# Moment bounds on the polarisability: an inexact gap

## Premises

A particle in one dimension occupies a nondegenerate ground state $0$, with $\hbar=m=|q|=1$ and $\langle z\rangle=0$. A static field $F$ shifts its energy by $-\alpha F^2/2$ at second order. With excitation energies $\omega_k$ and oscillator strengths $f_k=2\omega_k|z_{k0}|^2\ge0$,

$$S_j=\sum_k f_k\omega_k^j,\qquad \alpha=S_{-2}.$$

Let $S_1$ be finite and at least two distinct $\omega_k$ carry strength; the lowest is the gap $\Delta$. The Thomas–Reiche–Kuhn rule and closure give $S_0=1$, $S_{-1}=2\langle z^2\rangle$, $S_1=2\langle p^2\rangle$.

## Where the gap enters

Cauchy–Schwarz gives, without reference to the gap,

$$\alpha\ge S_{-1}^2/S_0,\qquad D\equiv S_1S_{-1}-S_0^2>0.$$

For an upper bound, form weights $w_k=f_k(X\omega_k-1)$ with moments

$$M_j=\sum_k w_k\omega_k^{-j}=XS_{1-j}-S_{-j}.$$

The gap enters here: all weights are nonnegative if $X\ge1/\Delta$. Then $M_1^2\le M_0M_2$, so

$$\alpha\le U(X)=XS_{-1}-\frac{(XS_0-S_{-1})^2}{XS_1-S_0}.$$

A known gap allows $X=1/\Delta$; call that bound $U_0$.

## Dropping the assumption

Use an estimated gap $\Delta/(1+\epsilon)$, so that $X$ shifts by $h=\epsilon/\Delta$. Substituting $M_1=(S_0M_0-D)/S_1$ gives

$$U(X)=\frac{DX}{S_1}+\frac{S_0^3+2S_0D}{S_1^2}-\frac{D^2}{S_1^2M_0}.$$

For $M_0>0$, $U$ increases with $X$. Write $\mu=S_1/\Delta-S_0>0$, so $M_0=\mu+S_1h$. Subtracting $U_0$,

$$U-U_0=\frac{D}{S_1}\left(1+\frac{D}{\mu^2}\right)h-\frac{D^2h^2}{\mu^2(\mu+S_1h)}.$$

The term linear in $h$ is the first correction; the second is the whole remainder.

- An underestimated gap ($\epsilon>0$) keeps the bound valid and loosens it by less than the linear term.
- An overestimated gap ($\epsilon<0$) makes the lowest weight negative, and the proof fails. The inequality itself fails for $S_0/S_1<X<X_c$, where $U(X_c)=\alpha$. Multiplying by $M_0$ shows $X_c$ to be the larger root of

$$DX^2+(S_0S_{-1}-\alpha S_1)X+\alpha S_0-S_{-1}^2=0.$$

## Size in the infinite square well

Choose the length unit so that the electron's well has width $L=\pi/\sqrt2$. Then $E_n=n^2$, the ground state is $n=1$, and the sine eigenfunctions give, for even $n$,

$$\omega_n=n^2-1,\qquad f_n=\frac{64n^2}{\pi^2(n^2-1)^3}.$$

Odd $n$ carry no strength. Hence $\Delta=3$ and

$$S_1=4,\qquad S_{-1}=\frac{\pi^2-6}{12},\qquad \alpha=\frac{15-\pi^2}{48},$$

so $\mu=1/3$ and $D=(\pi^2-9)/3$. With the true gap, the bounds 0.10398 and $U_0=$ 0.10713 enclose $\alpha=$ 0.10688. For $\epsilon>-1/4$,

$$U-U_0=\frac{(\pi^2-9)(3\pi^2-26)}{36}\,\epsilon-\frac{(\pi^2-9)^2\epsilon^2}{3(1+4\epsilon)}.$$

The first correction, relative to $\alpha$, is 0.816$\,\epsilon$. In percent of $\alpha$:

| $\epsilon$ | First correction | Remainder | $U-\alpha$ |
|---|---|---|---|
| 0.1 | 8.156 | -1.685 | 6.707 |
| 0.01 | 0.816 | -0.023 | 1.028 |
| 0 | 0 | 0 | 0.235 |
| −0.01 | -0.816 | -0.025 | -0.605 |

At $|\epsilon|=$ 0.01 the correction already exceeds the margin $U_0-\alpha$. The linear term uses up that margin at $\epsilon=$ −0.00289; the quadratic equation gives $\epsilon_c=\Delta X_c-1=$ −0.00286.

The sum-rule estimate of the gap, $S_0/S_{-1}=$ 3.101, has $\epsilon=$ −0.0326, beyond this threshold. It makes $M_1=0$, so $U$ collapses onto the lower bound, 2.7% below $\alpha$.

The plot below shows, for the square well, how far $U$ and its linear approximation lie from $\alpha$ as the gap error $\epsilon$ varies. The two touch at $\epsilon=0$, and elsewhere the negative remainder keeps $U$ below the straight line. As the gap is increasingly overestimated, $U$ drops below $\alpha$ at $\epsilon_c=$ −0.00286 and crosses the lower bound at the sum-rule value $\epsilon=$ −0.0326.

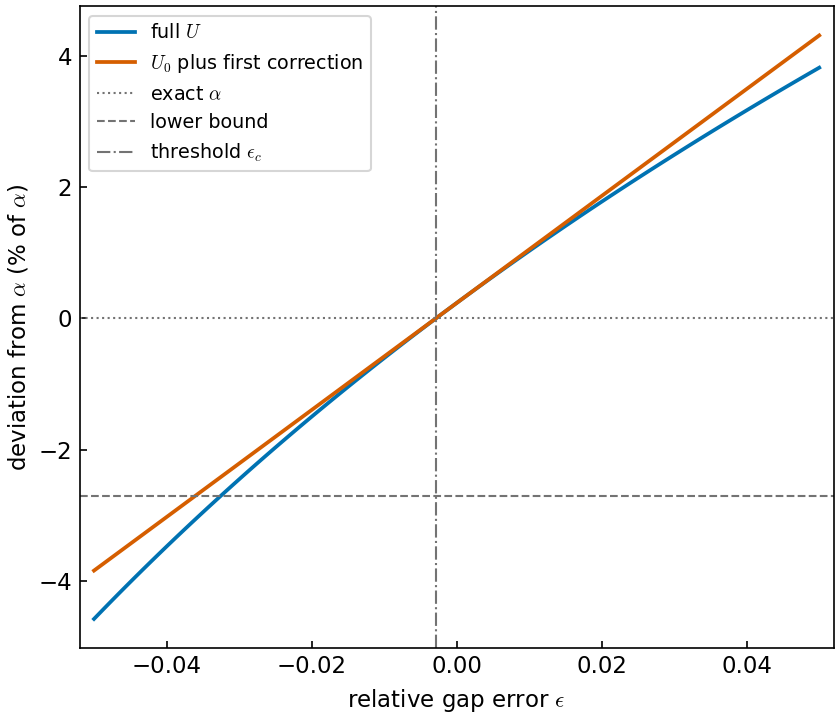

